# Bilinear interpolation error of a clock-to-output delay table

A flip-flop's clock-to-output delay $D(s,c)$ is stored at grid values of the clock slew $s$ and the output load $c$. Here $s$ is the duration of a linear clock ramp from zero to the supply voltage, $c$ is a capacitance, and $D$ is counted from the half-supply crossing of the clock to that of the output. Between grid values the delay is interpolated bilinearly.

Take one table cell, $s_1\le s\le s_2$ and $c_1\le c\le c_2$, with spacings $h_s=s_2-s_1$ and $h_c=c_2-c_1$. Define

$$\lambda=\frac{s-s_1}{h_s},\qquad \mu=\frac{c-c_1}{h_c},\qquad D_{ij}=D(s_i,c_j).$$

The interpolated delay is

$$P=(1-\lambda)(1-\mu)D_{11}+\lambda(1-\mu)D_{21}+(1-\lambda)\mu D_{12}+\lambda\mu D_{22}.$$

Subscripts $s$ and $c$ on $D$ denote partial derivatives. Let $M_s$ and $M_c$ be the maxima of $|D_{ss}|$ and $|D_{cc}|$ over the cell, and let $D$ be twice continuously differentiable there. The result to be derived is

$$\boxed{|D-P|\le\frac{h_s^2M_s+h_c^2M_c}{8}}$$

at every point of the cell. No term in $D_{sc}$ appears. The first derivation writes the error as an integral. The second compares the error with a parabola and uses no integral.

## Route 1: an integral formula for the error

### Step 1: one variable

Let $f$ be twice continuously differentiable on $[a,b]$, with $h=b-a$. Its linear interpolant is

$$Lf(x)=\frac{(b-x)f(a)+(x-a)f(b)}{h}.$$

Integration by parts on the two sides of $x$ gives

$$\int_a^x(t-a)f''(t)\,dt=(x-a)f'(x)-f(x)+f(a),$$

$$\int_x^b(b-t)f''(t)\,dt=-(b-x)f'(x)+f(b)-f(x).$$

Multiply the first line by $(b-x)/h$ and the second by $(x-a)/h$, then add. The terms in $f'(x)$ cancel, and the coefficients of $-f(x)$ add to one. The sum is therefore $Lf(x)-f(x)$. With the kernel

$$G(x,t)=\begin{cases}(b-x)(t-a)/h,& t\le x\\(x-a)(b-t)/h,& t\ge x\end{cases}$$

this reads

$$f(x)-Lf(x)=-\int_a^bG(x,t)f''(t)\,dt.$$

The kernel is nonnegative, and its area is

$$\int_a^bG\,dt=\frac{(b-x)(x-a)^2+(x-a)(b-x)^2}{2h}=\frac{(x-a)(b-x)}{2}.$$

Since $(x-a)(b-x)=h^2/4-\left(x-\tfrac{a+b}{2}\right)^2$, the area is at most $h^2/8$, and it reaches this value at the midpoint.

### Step 2: split the table error

Interpolate first along the slew axis, between the two edges of the cell at the same load:

$$Q(s,c)=(1-\lambda)D(s_1,c)+\lambda D(s_2,c).$$

Then

$$D-P=(D-Q)+(Q-P).$$

The first bracket is the error of linear interpolation in $s$ at fixed $c$. For the second, group the terms of $P$ by edge:

$$P=(1-\lambda)\big[(1-\mu)D_{11}+\mu D_{12}\big]+\lambda\big[(1-\mu)D_{21}+\mu D_{22}\big].$$

Each square bracket is the linear interpolant in $c$ along one edge. Hence $Q-P$ is the weighted mean of two one-variable errors, with weights $1-\lambda$ and $\lambda$.

Let $G_s$ and $G_c$ be the kernels for the slew and load intervals. Step 1 applied to each piece gives

$$\begin{aligned}D-P=&-\int_{s_1}^{s_2}G_s(s,\sigma)D_{ss}(\sigma,c)\,d\sigma\\&-(1-\lambda)\int_{c_1}^{c_2}G_c(c,\gamma)D_{cc}(s_1,\gamma)\,d\gamma\\&-\lambda\int_{c_1}^{c_2}G_c(c,\gamma)D_{cc}(s_2,\gamma)\,d\gamma.\end{aligned}$$

This is an equality, with no higher-order remainder left out.

### Step 3: bound the integrals

Replace $|D_{ss}|$ by $M_s$ and $|D_{cc}|$ by $M_c$. The first integral has magnitude at most $h_s^2M_s/8$. Each of the other two has magnitude at most $h_c^2M_c/8$. Their weights are nonnegative and add to one, so together they contribute at most $h_c^2M_c/8$. The triangle inequality gives the boxed result.

## Route 2: comparison with a parabola

### Step 1: properties of the error

Let $e=D-P$. At fixed load, $P$ is linear in $s$; at fixed slew, it is linear in $c$. Therefore $P_{ss}=P_{cc}=0$, and

$$e_{ss}=D_{ss},\qquad e_{cc}=D_{cc}.$$

The interpolant matches the table entries, so $e=0$ at all four corners.

### Step 2: a function to compare with

Define

$$q(s,c)=\frac{M_s}{2}(s-s_1)(s_2-s)+\frac{M_c}{2}(c-c_1)(c_2-c).$$

It too vanishes at the four corners, and $q_{ss}=-M_s$, $q_{cc}=-M_c$. Form the two functions $w_\pm=q\pm e$. Their second derivatives satisfy

$$(w_\pm)_{ss}=-M_s\pm D_{ss}\le0,\qquad(w_\pm)_{cc}=-M_c\pm D_{cc}\le0.$$

### Step 3: move from the interior to the corners

A function of one variable whose second derivative is nowhere positive has a nonincreasing slope. It is concave, so it lies on or above the chord between its end points. In particular, it is nowhere below the smaller of its two end values.

Apply this twice to $w_\pm$:

1. Through any point of the cell, draw the line of constant load. Along it $w_\pm$ is concave in $s$, so its value at the point is at least the smaller of its values on the edges $s=s_1$ and $s=s_2$.
2. Along either edge $w_\pm$ is concave in $c$, so its value there is at least the smaller of its two corner values.

The corner values are zero. Hence $w_+\ge0$ and $w_-\ge0$, which together state

$$|D-P|\le q(s,c).$$

### Step 4: the largest value of the comparison function

In cell coordinates,

$$q=\frac{\lambda(1-\lambda)}{2}h_s^2M_s+\frac{\mu(1-\mu)}{2}h_c^2M_c.$$

The products $\lambda(1-\lambda)$ and $\mu(1-\mu)$ are each at most $1/4$, with equality at the cell centre. This again gives the boxed result.

## Why the mixed derivative is absent, and why the factor is 1/8

Test the bound on

$$D=-\frac A2(s-s_1)^2-\frac B2(c-c_1)^2+K(s-s_1)(c-c_1),\qquad A,B\ge0.$$

Insertion of its corner values into $P$ gives

$$D-P=\frac A2(s-s_1)(s_2-s)+\frac B2(c-c_1)(c_2-c).$$

The coefficient $K=D_{sc}$ has dropped out, because the bilinear form contains the product $sc$ and reproduces that term. At the cell centre the error is $(h_s^2A+h_c^2B)/8$, which equals the bound. The factor $1/8$ therefore cannot be lowered for all smooth delays.

## What each route assumes

Both routes assume that the query lies inside the cell and that the table entries equal $D$ at the corners. Both use $D_{ss}$ along the line of constant load through the query, and $D_{cc}$ along the two edges of constant slew. Neither uses $D_{sc}$.

| | Route 1 | Route 2 |
|---|---|---|
| Smoothness used | continuous second derivatives along these lines | second derivatives that exist and are bounded along these lines |
| Main tool | integration by parts | concavity |
| Role of the query's position | nonnegative kernels and weights | a point between two edges |
| Direct output | the signed error | a bound at each point |

If each stored entry is instead wrong by at most $\delta$, the interpolated value shifts by at most $\delta$, since the four weights are nonnegative and add to one. The error bound then becomes $(h_s^2M_s+h_c^2M_c)/8+\delta$.

## A worked cell at 0.75 V

Consider a model FinFET flip-flop at a supply of $V=$ 0.75 V. Its output stage is assumed to deliver a constant current $I=$ 60 µA. Moving the load through half the supply then takes $Rc$, where $R=V/(2I)=$ 6.25 ps/fF. The model delay is taken as

$$D=t_0+Rc+\kappa\sqrt{sR(c+c_p)},$$

with an assumed internal delay $t_0=$ 15 ps, an assumed internal capacitance $c_p=$ 1 fF, and an assumed coupling factor $\kappa=$ 0.3. The square-root form is itself an assumption of the model.

The cell has these entries, in ps:

| Clock slew | Load 2 fF | Load 4 fF |
|---|---|---|
| 20 ps | 33.309 | 47.500 |
| 40 ps | 35.716 | 50.607 |

Differentiation gives

$$D_{ss}=-\frac{\kappa}{4}\frac{\sqrt{R(c+c_p)}}{s^{3/2}},\qquad D_{cc}=-\frac{\kappa}{4}\frac{\sqrt{Rs}}{(c+c_p)^{3/2}}.$$

The magnitude of $D_{ss}$ is largest at the smallest slew and largest load, so $M_s=$ 0.00469 ps⁻¹. The magnitude of $D_{cc}$ is largest at the largest slew and smallest load, so $M_c=$ 0.228 ps/fF². The two parts of the bound are

- slew part: $h_s^2M_s/8=$ 0.234 ps;
- load part: $h_c^2M_c/8=$ 0.114 ps.

Their sum guarantees an interpolation error of at most 0.348 ps anywhere in this cell.

At the centre, the model delay is 41.966 ps and the table returns 41.783 ps. The error is 0.183 ps, which lies within the bound. Its sign follows from Route 1: both second derivatives are negative, so $D-P\ge0$ and the table does not overestimate the model delay.

Clock slew $s$ runs across the cell in the plot, with the load held at 3 fF and the other model parameters as above; the curves are the error $D-P$ and the comparison function $q$ of Route 2. The error stays positive and below $q$, which touches the bound for the whole cell only at the middle of the slew interval. At both ends an error remains, because the load is still interpolated there.

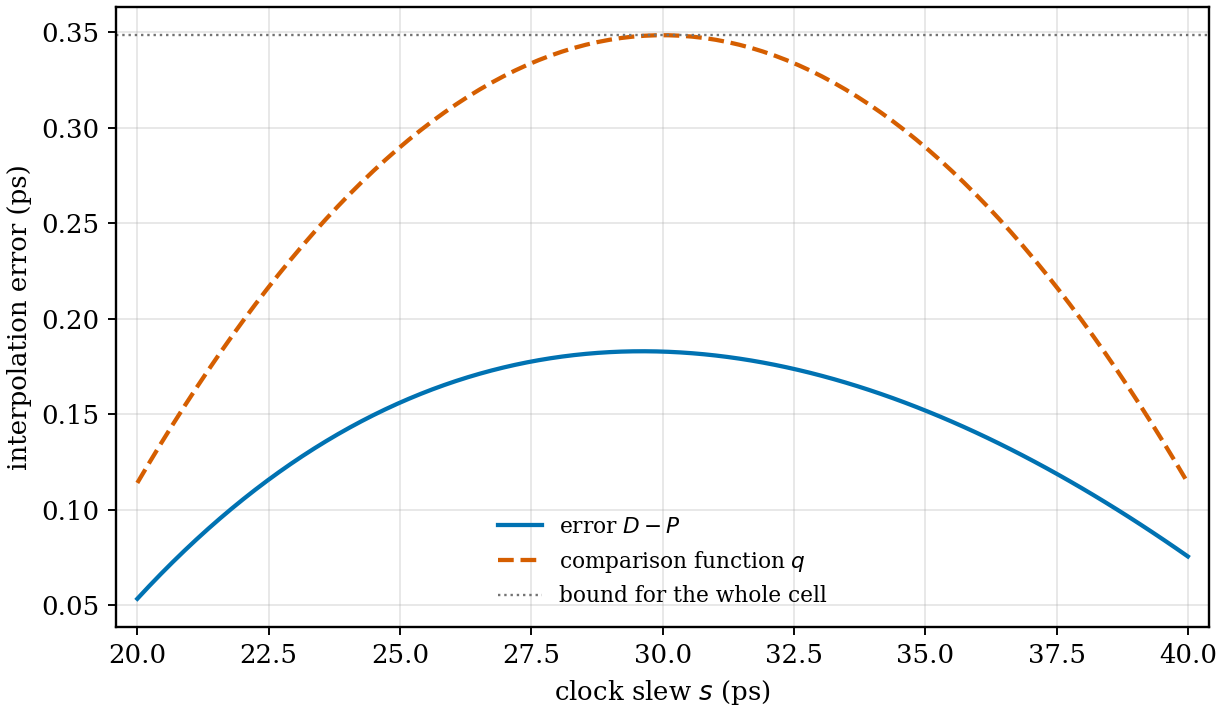

The mixed derivative of this model is not zero:

$$D_{sc}=\frac{\kappa}{4}\sqrt{\frac{R}{s(c+c_p)}}.$$

At the centre, $h_sh_cD_{sc}$ is 0.685 ps, which is larger than the whole error bound. The bound nevertheless holds without it.

The two parts also show where an added grid line lowers the guarantee more. Halving the slew spacing divides the slew part by four if the original $M_s$ is kept, and the bound becomes 0.173 ps. Halving the load spacing instead gives 0.263 ps. For this cell the added line belongs on the slew axis, because the slew part is the larger one.